Incomplete decay near a waveguide cutoff: the Friedrichs–Lee model

Statement

A level |e⟩ of energy E₀ couples to mutually uncoupled, energy-normalised states |E⟩, E > Eth, with |⟨E|H|e⟩|² = J(E). Let J be smooth and positive above Eth and integrable at Eth, and let J/E be integrable at infinity. Energy integrals run from Eth to ∞. Define Σ(z) = ∫J(E)dE/(z − E), with principal value Δ(E) on the real axis. The survival amplitude a(t) = ⟨e|exp(−iHt/ħ)|e⟩ is

a(t) = ∫w(E) exp(−iEt/ħ)dE + Z exp(−iE_b t/ħ),  (1)

w(E) = J(E)/([E − E₀ − Δ(E)]² + π²J(E)²),  ∫w dE + Z = 1.

One bound state, with E_b = E₀ + Σ(E_b) < Eth and Z = 1/[1 − Σ′(E_b)], exists if

E₀ − Eth < ∫J(E)dE/(E − Eth).  (2)

If the inequality is reversed, Z = 0; the case of equality is excluded. At long times |a|² tends to P = Z², so a bound state prevents complete decay.

Question

A model Cu waveguide is empty, infinitely long and perfectly conducting, with assumed width W = 20 mm and height D = 10 mm. At its centre, x = W/2, sits a harmonic dipole parallel to the short side, with assumed transition moment d = 5 × 10⁻²³ C m and assumed detuning u = E₀ − Eth from the TE₁₀ cutoff, u/h = 5 MHz. How does P respond when

(a) E₀/h rises by 1 MHz;
(b) the walls warm by δT = 10 K from 293 K, with E₀ and d fixed;
(c) d grows by 10%;
(d) the emitter moves to x = W/3?

Answer: (c) raises P; the other changes lower it.

Proof of the statement

Eliminating the continuum components from (z − H)|ψ⟩ = |e⟩ gives

G(z) = ⟨e|(z − H)⁻¹|e⟩ = 1/[z − E₀ − Σ(z)].

By the spectral theorem, G(z) = ∫dμ(E)/(z − E) and a(t) = ∫exp(−iEt/ħ)dμ(E), where μ is the energy distribution of |e⟩ over the whole spectrum. The second relation is the Fock–Krylov theorem.

Above threshold Σ(E + i0) = Δ − iπJ. Since J > 0, G stays finite there, and μ has the density −Im G/π = w. Below threshold E − E₀ − Σ(E) increases monotonically from −∞ to Eth − E₀ + ∫J dE/(E − Eth). It crosses zero once if (2) holds, giving a pole of G with residue Z, and otherwise has no zero. With equality excluded, Eth itself carries no weight. This proves (1), and a(0) = 1 gives the sum rule. The integral in (1) vanishes as t → ∞ by the Riemann–Lebesgue lemma, leaving P = Z².

The waveguide

Keep the TE₁₀ mode alone, in the rotating-wave approximation. The amplitude operators of a harmonic dipole and the field obey the same linear equations as the one-quantum amplitudes. Hence a(t) is also the dipole's mean amplitude relative to its initial value, for any field starting with zero mean, including a thermal one.

The photon energies obey E² = Eth² + (ħck)², with Eth = πħc/W. In a length ℓ the squared coupling is d²E sin²(πx/W)/(ε₀WDℓ), and both directions together have the density of states ℓE/[πħc√(E² − Eth²)]. The model takes the leading threshold term of their product at all energies and includes any further level shift in E₀:

J(E) = Ω^(3/2)/[π√(E − Eth)],

Ω = Eth [πd² sin²(πx/W)/(√2 ε₀W²D Eth)]^(2/3).  (3)

The integral in (2) diverges, so a bound state exists at every detuning. Integration gives Σ(z) = −Ω^(3/2)/√(Eth − z), hence Δ = 0 above threshold. With η = u/Ω and E_b = Eth − Ωs², s > 0,

s³ + ηs = 1,  Z = 2s³/(1 + 2s³).  (4)

Prediction by reasoning

By (4), P depends on η alone, and P = 4/9 at η = 0. Differentiation gives, to first order in the changes δu and δ ln Ω,

δ ln P ≈ −S(δu/Ω − η δ ln Ω),  S = 6s/(1 + 2s³)² > 0.  (5)

Raising the level thus lowers P, while stronger coupling draws P towards 4/9. Here Eth/h = 7.49 GHz, Ω/h = 7.49 MHz and S = 1.23, and η is positive.

(a) The detuning grows at fixed Ω, so P falls.

(b) Take the expansion coefficient of Cu, α = 16.5 ppm/K (compiled value, Kaye and Laby Online), as constant. Both W and D grow by the factor 1 + αδT, with the emitter staying centred. The cutoff drops, giving δu/h ≈ αδT Eth/h = 1.24 MHz, and δ ln Ω ≈ −(7/3)αδT. Both terms lower P.

(c) Since Ω ∝ d^(4/3), η shrinks and P rises.

(d) The factor sin²(πx/W) drops to 3/4, so δ ln Ω = (2/3) ln(3/4) and P falls.

Calculation

Solving (3) and (4) anew for each change gives:

Case | η | P | δ ln P from (4) | δ ln P from (5)
unchanged | 0.668 | 0.239 | 0 | 0
(a) | 0.801 | 0.201 | −0.172 | −0.164
(b) | 0.833 | 0.192 | −0.216 | −0.203
(c) | 0.588 | 0.263 | 0.0947 | 0.104
(d) | 0.809 | 0.199 | −0.183 | −0.157

Each estimate has the right sign and lies within one fifth of the calculated change.

The response to coupling reverses below cutoff. At u/h = −5 MHz, change (c) lowers P from 0.615 to 0.597. At u = 0 it leaves P at 4/9.

The curves of P against u/h all fall as the level rises and cross at the cutoff, where P = 4/9; a larger moment flattens them, raising P above cutoff and lowering it below. They follow from (3) and (4) for the assumed d, for d larger by 10% and for d doubled, with the emitter centred in the guide of W = 20 mm and D = 10 mm.

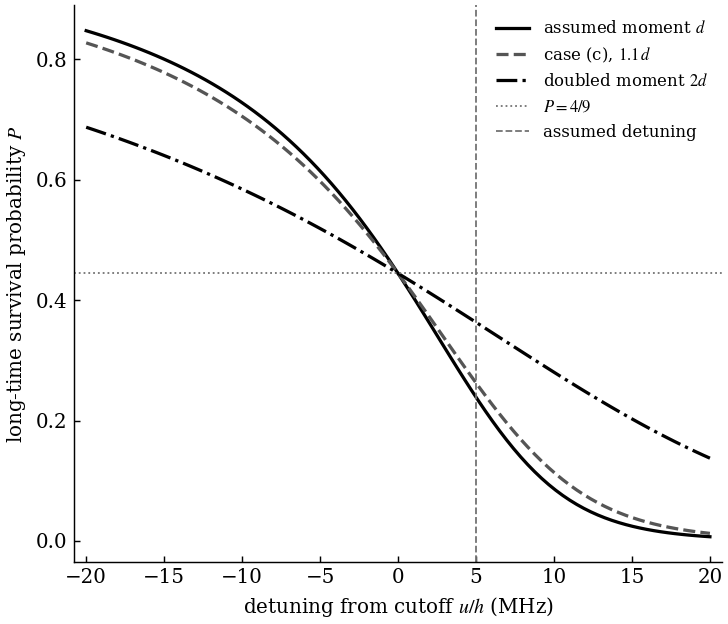

